\section{Kinematic rotation between mass-scaled Jacobi coordinates}

A reaction $\mathrm{A+BC\to AB+C}$ begins in one set of Jacobi coordinates and ends in another, and both sets must assign the same kinetic energy to the same motion. The first derivation below is \emph{wrong}: it gives the atom--diatom reduced mass to both Jacobi vectors and leaves their lengths unscaled. Its results carry a tilde to keep them apart from the correct ones.

\subsection{Coordinates and conventions}

Three point masses $m_A$, $m_B$, $m_C$, with sum $M$ and positions $\mathbf x_A$, $\mathbf x_B$, $\mathbf x_C$, move nonrelativistically on one potential energy surface $V$, which depends on the interatomic distances and not on the masses. The centre of mass $\mathbf X$ is at rest. Arrangement $i$ is the one in which atom $i$ is separated from the diatom $jk$, where $(i,j,k)$ is a cyclic permutation of $(A,B,C)$. Its Jacobi vectors are
\begin{equation}
\mathbf R_i=\mathbf x_i-\frac{m_j\mathbf x_j+m_k\mathbf x_k}{m_j+m_k},\qquad
\mathbf r_i=\mathbf x_j-\mathbf x_k ,
\label{eq:jacobi}
\end{equation}
and its atom--diatom and diatom reduced masses are
\begin{equation}
\mu_i=m_i\Bigl(1-\frac{m_i}{M}\Bigr),\qquad m_{jk}=\frac{m_jm_k}{m_j+m_k}.
\end{equation}

To connect arrangements $A$ and $C$, measure positions from the centre of mass of BC and put $\gamma=m_C/(m_B+m_C)$. The atoms A, B and C then lie at $\mathbf R_A$, $\gamma\mathbf r_A$ and $-(1-\gamma)\mathbf r_A$. Inserting these positions into Eq.~\eqref{eq:jacobi} for $i=C$ gives
\begin{equation}
\begin{pmatrix}\mathbf R_C\\ \mathbf r_C\end{pmatrix}
=J\begin{pmatrix}\mathbf R_A\\ \mathbf r_A\end{pmatrix},\qquad
J=\begin{pmatrix}-m_A/(m_A+m_B)&-m_BM/P\\ 1&-\gamma\end{pmatrix},
\label{eq:J}
\end{equation}
where the matrix acts alike on each Cartesian component and
\begin{equation}
P=(m_A+m_B)(m_B+m_C)=m_Am_C+m_BM .
\label{eq:P}
\end{equation}
The second form of $P$ shows that $\det J=1$.

For collinear configurations the vectors become signed numbers. In the order $x_A>x_B>x_C$ the BC bond length is $r_A$ and the AB bond length is
\begin{equation}
r_C=R_A-\gamma r_A .
\label{eq:bond}
\end{equation}
The reactant valley runs outward at constant $r_A$, and the product valley at constant $r_C$. The \emph{skew angle} $\beta_B$, named after the central atom, is the angle between these directions in linear coordinates $(S,s)$ for which the kinetic energy is that of a single mass, that is, proportional to $\dot S^2+\dot s^2$. The angles $\beta_A$ and $\beta_C$ belong to the orders with A or C in the middle.

The quantity
\begin{equation}
I=\sum_i m_i|\mathbf x_i-\mathbf X|^2=\frac1M\sum_{i<j}m_im_j|\mathbf x_i-\mathbf x_j|^2
\label{eq:I}
\end{equation}
is the same quadratic form in the positions as $2E_{\rm kin}$ is in the velocities. For a collinear configuration it is the moment of inertia.

The example is H + HD, with A = H, B = H, C = D and the given masses $m_{\rm H}=1.008$ amu and $m_{\rm D}=2.014$ amu.

\subsection{A wrong attempt}

\emph{The argument of this subsection is wrong, and so are its results.}

The approach of A to BC is a two-body motion with reduced mass $\mu_A$. The attempt takes this to be the mass of the whole system in arrangement $A$, identifies its coordinates with the Jacobi vectors as they stand, $\tilde{\mathbf S}_A=\mathbf R_A$ and $\tilde{\mathbf s}_A=\mathbf r_A$, and writes
\begin{equation}
\tilde E_{\rm kin}=\tfrac12\mu_A\bigl(\dot{\mathbf R}_A^2+\dot{\mathbf r}_A^2\bigr)
\qquad\text{(wrong)}.
\label{eq:wrongT}
\end{equation}
This has the single-mass form, so the skew angle is read from a map of $V$ with $R_A$ and $r_A$ on perpendicular axes of equal scale. The reactant valley points along $(1,0)$. In the product valley Eq.~\eqref{eq:bond} requires $dR_A=\gamma\,dr_A$, so that valley points along $(\gamma,1)$. Hence
\begin{equation}
\tan\tilde\beta_B=\frac1\gamma=\frac{m_B+m_C}{m_C}
\qquad\text{(wrong)}.
\label{eq:wrongbeta}
\end{equation}
For attack on the H end of HD the result is $56.32^\circ$. For attack on the D end the two masses of the diatom change places, and it is $71.55^\circ$. Repeating the argument in each arrangement, and replacing velocities by positions, gives
\begin{equation}
\tilde I=\mu_i\bigl(R_i^2+r_i^2\bigr)\qquad\text{(wrong)},
\label{eq:wrongI}
\end{equation}
and the attempt concludes that $J$ is the rotation that carries one set of single-mass coordinates into the next.

\subsection{The symptom}

Suppose that two sets of linear coordinates both give the kinetic energy the single-mass form. The map between them then multiplies every squared length by one constant, the ratio of the two masses, and therefore preserves angles. The skew angle must come out the same from the reactant side and from the product side.

Equation~\eqref{eq:wrongbeta} fails this test on inspection. Reversing the reaction exchanges $m_A$ and $m_C$, yet the formula contains $m_C$ and lacks $m_A$. Started from arrangement $C$, the same argument gives $\tan\tilde\beta_B=(m_A+m_B)/m_A$. For the chain H--H--D the angle is thus $56.32^\circ$ when approached as H + HD and $63.43^\circ$ when approached as $\mathrm{D+H_2}$: one pair of valleys has acquired two skew angles. The two expressions coincide for $m_A=m_C$, so the symmetric chain H--D--H passes this test in spite of the fault.

A second test uses all three angles. In the plane of collinear configurations, the lines $r_A=0$, $r_B=0$ and $r_C=0$ pass through the origin and cut out six sectors, one for each order of the atoms. The edges of a sector are parallel to its two valleys, so its opening is a skew angle. Opposite sectors are mirror-image configurations with the same central atom, and three adjacent sectors fill a half-plane. The three skew angles must therefore add up to $\pi$. Equation~\eqref{eq:wrongbeta} and its two cyclic permutations give instead
\begin{equation}
\tilde\beta_A+\tilde\beta_B+\tilde\beta_C
=63.43^\circ+56.32^\circ+71.55^\circ ,
\end{equation}
which exceeds a straight angle by $11.3^\circ$. The test works because each angle was taken in its own arrangement; three angles measured in one plane add up to $\pi$ however its axes are scaled.

A third test uses a single configuration. Place H--H--D on a line with both bond lengths equal to $\ell$, so that $R_A=(1+\gamma)\ell$, $R_C=-3\ell/2$ and $r_A=r_C=\ell$. Equation~\eqref{eq:wrongI} gives $\tilde I/\ell^2=2.85$ amu in arrangement $A$ and $3.27$ amu in arrangement $C$, whereas the definition~\eqref{eq:I} gives $2.77$ amu. Nor is $J$ a rotation, despite its unit determinant: its first column has the squared length $1+m_A^2/(m_A+m_B)^2$, which exceeds 1.

\subsection{The faulty line}

Equations~\eqref{eq:J} and \eqref{eq:bond} follow from the definitions of the coordinates and are sound. The fault is in Eq.~\eqref{eq:wrongT}, which was asserted without transforming the kinetic energy. Let $\mathbf X_{BC}$ be the centre of mass of the diatom, so that $\mathbf x_B=\mathbf X_{BC}+\gamma\mathbf r_A$ and $\mathbf x_C=\mathbf X_{BC}-(1-\gamma)\mathbf r_A$. The cross terms cancel because $m_B\gamma=m_C(1-\gamma)$, leaving
\begin{equation}
m_B\dot{\mathbf x}_B^2+m_C\dot{\mathbf x}_C^2
=(m_B+m_C)\dot{\mathbf X}_{BC}^2+m_{BC}\dot{\mathbf r}_A^2 .
\end{equation}
The same two-body identity, applied to atom A and a mass $m_B+m_C$ at $\mathbf X_{BC}$, reads
\begin{equation}
m_A\dot{\mathbf x}_A^2+(m_B+m_C)\dot{\mathbf X}_{BC}^2
=M\dot{\mathbf X}^2+\mu_A\dot{\mathbf R}_A^2 .
\end{equation}
With $\dot{\mathbf X}=0$, and with the labels permuted for the other arrangements,
\begin{equation}
E_{\rm kin}=\tfrac12\mu_i\dot{\mathbf R}_i^2+\tfrac12m_{jk}\dot{\mathbf r}_i^2 .
\label{eq:T}
\end{equation}
The vibration and rotation of the diatom carry the mass $m_{BC}$. Equation~\eqref{eq:wrongT} therefore contains the spurious term $\tfrac12(\mu_A-m_{BC})\dot{\mathbf r}_A^2$. The corresponding term in arrangement $C$ involves the other bond, so the attempt describes different mechanical systems on the two sides of the reaction.

\subsection{The mended derivation}

A mass can be changed without changing the kinetic energy if the length is rescaled to compensate. Put $\mathbf S_i=a\mathbf R_i$ and $\mathbf s_i=b\mathbf r_i$ with positive $a$ and $b$. Equation~\eqref{eq:T} becomes
\begin{equation}
E_{\rm kin}=\tfrac12\mu\bigl(\dot{\mathbf S}_i^2+\dot{\mathbf s}_i^2\bigr)
\label{eq:single}
\end{equation}
provided that $a^2=\mu_i/\mu$ and $b^2=m_{jk}/\mu$, for any positive $\mu$. The choice $\mu=\mu_A$ is admissible, but it requires $\mathbf s_A=(m_{BC}/\mu_A)^{1/2}\mathbf r_A$, and this is the factor that the attempt dropped.

To fix $\mu$, require $ab=1$, so that the scaling preserves the volume element $d^3R\,d^3r$. Then $\mu^2=\mu_im_{jk}$, and the factor $m_j+m_k$ cancels from the product:
\begin{equation}
\mu=\Bigl(\frac{m_Am_Bm_C}{M}\Bigr)^{1/2}.
\label{eq:mu}
\end{equation}
This expression is symmetric in the three atoms, so one mass serves all three arrangements. Writing $a=d_i$ and $b=1/d_i$,
\begin{equation}
\mathbf S_i=d_i\mathbf R_i,\qquad \mathbf s_i=\frac{\mathbf r_i}{d_i},\qquad
d_i^2=\frac{m_i}{\mu}\Bigl(1-\frac{m_i}{M}\Bigr),
\label{eq:scale}
\end{equation}
and the two reduced masses are $\mu_i=\mu d_i^2$ and $m_{jk}=\mu/d_i^2$.

To pass from $(\mathbf S_A,\mathbf s_A)$ to $(\mathbf S_C,\mathbf s_C)$, undo the scaling of arrangement $A$, apply $J$, and apply the scaling of arrangement $C$. The resulting matrix is
\begin{equation}
K_{CA}=\begin{pmatrix}(d_C/d_A)J_{11}&d_Ad_CJ_{12}\\ J_{21}/(d_Ad_C)&(d_A/d_C)J_{22}\end{pmatrix}.
\end{equation}
Equations~\eqref{eq:mu} and \eqref{eq:scale} give
\begin{equation}
\frac{d_C^2}{d_A^2}=\frac{m_C(m_A+m_B)}{m_A(m_B+m_C)},\qquad
d_A^2d_C^2=\frac{m_Am_CP}{M^2\mu^2}=\frac{P}{m_BM}.
\label{eq:dd}
\end{equation}
Both diagonal elements are therefore $-(m_Am_C/P)^{1/2}$. The lower off-diagonal element is $(m_BM/P)^{1/2}$, and the upper one is its negative. By Eq.~\eqref{eq:P} the squares in each row add up to 1, so there is an acute angle $\beta_B$ with
\begin{equation}
\cos\beta_B=\Bigl(\frac{m_Am_C}{P}\Bigr)^{1/2},\qquad
\sin\beta_B=\Bigl(\frac{m_BM}{P}\Bigr)^{1/2},
\end{equation}
in terms of which
\begin{equation}
\begin{pmatrix}\mathbf S_C\\ \mathbf s_C\end{pmatrix}
=\begin{pmatrix}-\cos\beta_B&-\sin\beta_B\\ \sin\beta_B&-\cos\beta_B\end{pmatrix}
\begin{pmatrix}\mathbf S_A\\ \mathbf s_A\end{pmatrix}.
\label{eq:K}
\end{equation}
This is the \emph{kinematic rotation}, an orthogonal transformation through the angle $\pi-\beta_B$. It mixes the two vectors and leaves the atoms where they are. Its determinant is $+1$ with the cyclic convention of Eq.~\eqref{eq:jacobi}; reversing the sign of one of the four vectors makes it $-1$ and leaves $\beta_B$ unchanged.

For collinear configurations the second row reads $s_C=S_A\sin\beta_B-s_A\cos\beta_B$. A line of constant $s_C$ thus points along $(\cos\beta_B,\sin\beta_B)$, which identifies $\beta_B$ as the skew angle. Its tangent is $(m_BM/m_Am_C)^{1/2}=m_B/\mu$, and cyclic permutation gives
\begin{equation}
\tan\beta_i=\frac{m_i}{\mu},\qquad i=A,B,C.
\label{eq:beta}
\end{equation}

All three tests are now passed. First, $\beta_B$ is unchanged when $m_A$ and $m_C$ are exchanged. Second, the circuit $A\to C\to B\to A$ restores the original coordinates, so $K_{AB}K_{BC}K_{CA}$ is the unit matrix and the total angle $3\pi-\beta_A-\beta_B-\beta_C$ is a multiple of $2\pi$. Since each $\beta_i$ is acute, this total lies between $3\pi/2$ and $3\pi$. It must equal $2\pi$, whence
\begin{equation}
\beta_A+\beta_B+\beta_C=\pi .
\end{equation}
Third, orthogonality makes the hyperradius $\rho$ independent of the arrangement, and Eq.~\eqref{eq:single}, with positions in place of velocities, relates it to $I$:
\begin{equation}
\rho^2=S_i^2+s_i^2=\frac{I}{\mu},\qquad i=A,B,C.
\end{equation}

\subsection{Size of the error for H + HD}

For two H atoms and one D atom, $\mu=0.7126$ amu. The two H + HD arrangements have $d_A^2=d_B^2=1.061$, and the $\mathrm{D+H_2}$ arrangement has $d_C^2=1.414$. The three skew angles are
\begin{equation}
\beta_A=\beta_B=54.74^\circ,\qquad \beta_C=70.52^\circ ,
\end{equation}
two of them being equal because two of the masses are equal. For the test configuration above, $\mu\rho^2/\ell^2$ is $2.77$ amu in arrangement $A$ and $2.77$ amu in arrangement $C$, in agreement with Eq.~\eqref{eq:I}.

The errors of the attempt are set by the scale factor of the arrangement in which it starts. Dividing Eq.~\eqref{eq:wrongbeta} by Eq.~\eqref{eq:beta} gives the first of the relations below. The second holds for the angular frequency $\omega_0=(f_0/m_{BC})^{1/2}$ of a harmonic diatom with force constant $f_0$, in which the attempt replaces $m_{BC}$ by $\mu_A$:
\begin{equation}
\frac{\tan\tilde\beta_B}{\tan\beta_B}=d_A^2,\qquad
\frac{\tilde\omega_0}{\omega_0}=\Bigl(\frac{m_{BC}}{\mu_A}\Bigr)^{1/2}=\frac1{d_A^2}.
\end{equation}
Both errors vanish if $d_A=1$. By Eq.~\eqref{eq:dd}, however, $d_Ad_C=1/\sin\beta_B>1$, so they cannot vanish in two arrangements at once. The HD frequency in H + HD comes out too low by 5.7\%, and the $\mathrm H_2$ frequency in $\mathrm{D+H_2}$ by 29\%, whatever the value of $f_0$.

The correct skew angle is compared in the figure with the two wrong ones, obtained from arrangements $A$ and $C$, as $m_C$ varies at fixed $m_A=m_B=1.008$ amu. The angle from arrangement $A$ lies above $\beta_B$ throughout and approaches it for a heavy atom C, while the angle from arrangement $C$ stays at $63.43^\circ$ and is right only where $d_C=1$. The two wrong curves cross at $m_C=m_A$, where they agree with each other but both miss the correct $60^\circ$.

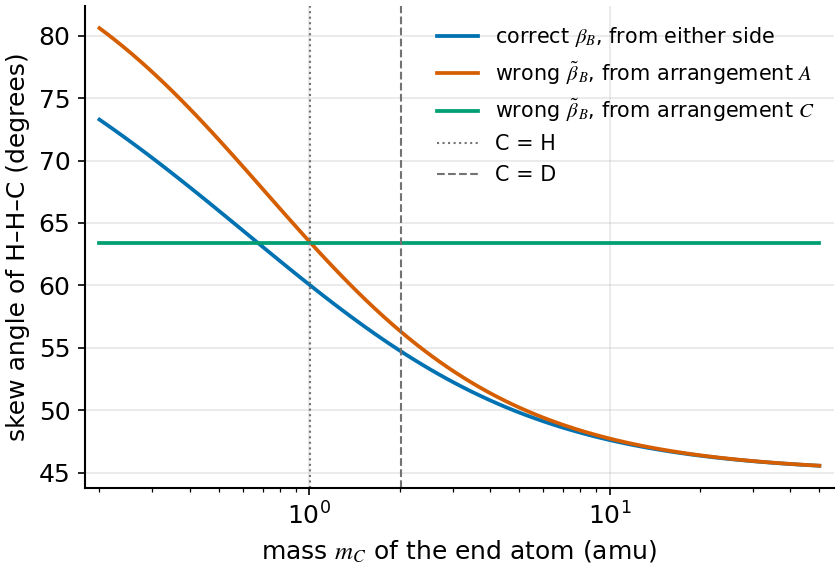

To carry the error into a rate constant, take a collinear model surface that is symmetric in the two bond lengths. Its valleys are harmonic with an assumed $f_0=500$ N/m, and near its saddle point
\begin{equation}
V=V^\ddagger+\tfrac12f\bigl(q_1^2+q_2^2\bigr)+f'q_1q_2 ,
\end{equation}
with assumed constants $f=100$ N/m and $f'=150$ N/m. Here $V^\ddagger$ is measured from the valley floors, and $q_1=\delta R_A-\gamma\,\delta r_A$ and $q_2=\delta r_A$ are the displacements of the two bonds from the saddle. The frequencies and rates that follow belong to this model. In the coordinates $(R_A,r_A)$ the second derivatives are
\begin{equation}
V_{RR}=f,\qquad V_{Rr}=f'-\gamma f,\qquad V_{rr}=(1+\gamma^2)f-2\gamma f',
\end{equation}
with determinant $f^2-f'^2<0$. The eigenvalues $\lambda$ of the mass-weighted Hessian obey $\lambda^2-t\lambda-\Delta=0$, where
\begin{equation}
t=\frac{V_{RR}}{\mu_A}+\frac{V_{rr}}{m_{BC}},\qquad
\Delta=\frac{f'^2-f^2}{\mu_Am_{BC}}.
\label{eq:tD}
\end{equation}
The positive root $\omega_s^2$ belongs to the stable stretch and the negative root $-\omega_b^2$ to motion across the barrier:
\begin{equation}
\omega_s^2=\sqrt{t^2/4+\Delta}+t/2,\qquad \omega_b^2=\sqrt{t^2/4+\Delta}-t/2 .
\end{equation}
Written in the atomic masses, $t=f(1/m_A+2/m_B+1/m_C)-2f'/m_B$ and $\Delta=(f'^2-f^2)/\mu^2$, both symmetric under reversal of the reaction. The attempt puts $\mu_A$ for $m_{BC}$ in Eq.~\eqref{eq:tD} and loses this symmetry.

Collinear transition-state theory, with quantized harmonic vibrations and no tunnelling factor, gives at temperature $T$
\begin{equation}
k_{\rm TST}=\frac{k_{\rm B}T}{h}\,\frac{Q(\omega_s)}{q_{\rm tr}\,Q(\omega_0)}\,e^{-V^\ddagger/k_{\rm B}T},
\qquad Q(\omega)=\frac{1}{2\sinh u},
\end{equation}
where $u=\hbar\omega/2k_{\rm B}T$ and $q_{\rm tr}=(2\pi\mu_Ak_{\rm B}T)^{1/2}/h$ is the translational partition function per unit length. The attempt has $q_{\rm tr}$ and $V^\ddagger$ right, so
\begin{equation}
\frac{\tilde k_{\rm TST}}{k_{\rm TST}}
=\frac{\sinh u_s}{\sinh\tilde u_s}\,\frac{\sinh\tilde u_0}{\sinh u_0}.
\end{equation}

Table~\ref{tab:error} evaluates these formulas for reaction I, $\mathrm{H+HD\to H_2+D}$, its reverse II, and the exchange III, $\mathrm{H+DH\to HD+H}$. In each column A, B and C stand for the attacking, central and departing atoms.

\begin{table}[ht]
\centering
\caption{Correct and wrong (tilde) results for the collinear model. Frequencies are given as wavenumbers $\omega/2\pi c$ in cm$^{-1}$, and the rate ratio refers to $T=300$ K.}
\label{tab:error}
\begin{tabular}{lccc}
\hline
 & I: H + HD & II: $\mathrm{D+H_2}$ & III: H + DH\\
\hline
$\beta_B$ (degrees) & 54.74 & 54.74 & 70.52\\
$\tilde\beta_B$ (degrees) & 56.32 & 63.43 & 71.55\\
$\omega_0$ & 3554 & 4103 & 3554\\
$\tilde\omega_0$ & 3351 & 2902 & 3351\\
$\omega_s$ & 1766 & 1766 & 2052\\
$\tilde\omega_s$ & 1749 & 1618 & 2012\\
$\omega_b$ & 1508 & 1508 & 1298\\
$\tilde\omega_b$ & 1435 & 1164 & 1247\\
$\tilde k_{\rm TST}/k_{\rm TST}$ & 0.64 & 0.080 & 0.67\\
\hline
\end{tabular}
\end{table}

Reactions I and II cross the same saddle, yet the attempt gives them different barrier frequencies. The crossover temperature for tunnelling, defined by $T_c=\hbar\omega_b/2\pi k_{\rm B}$, is $345$ K for both; the attempt makes it $329$ K for I and $267$ K for II.

In all three columns the attempt lowers the zero-point energy of the reactant by more than that of the saddle, and it underestimates the rate constant. For reaction I an error of $1.6^\circ$ in the skew angle goes with a rate constant that is too small by 36\%. For reaction II the angle is off by $8.7^\circ$ and the rate constant is too small by a factor of 13. With the correct frequencies, $Q(\omega_s)$ cancels from the quotient of the rate constants of I and II, which leaves the equilibrium constant of the model. With the wrong ones it fails to cancel, so the supposed equilibrium constant depends on the force constants of the saddle, and at $300$ K it is too large by a factor of 8.0.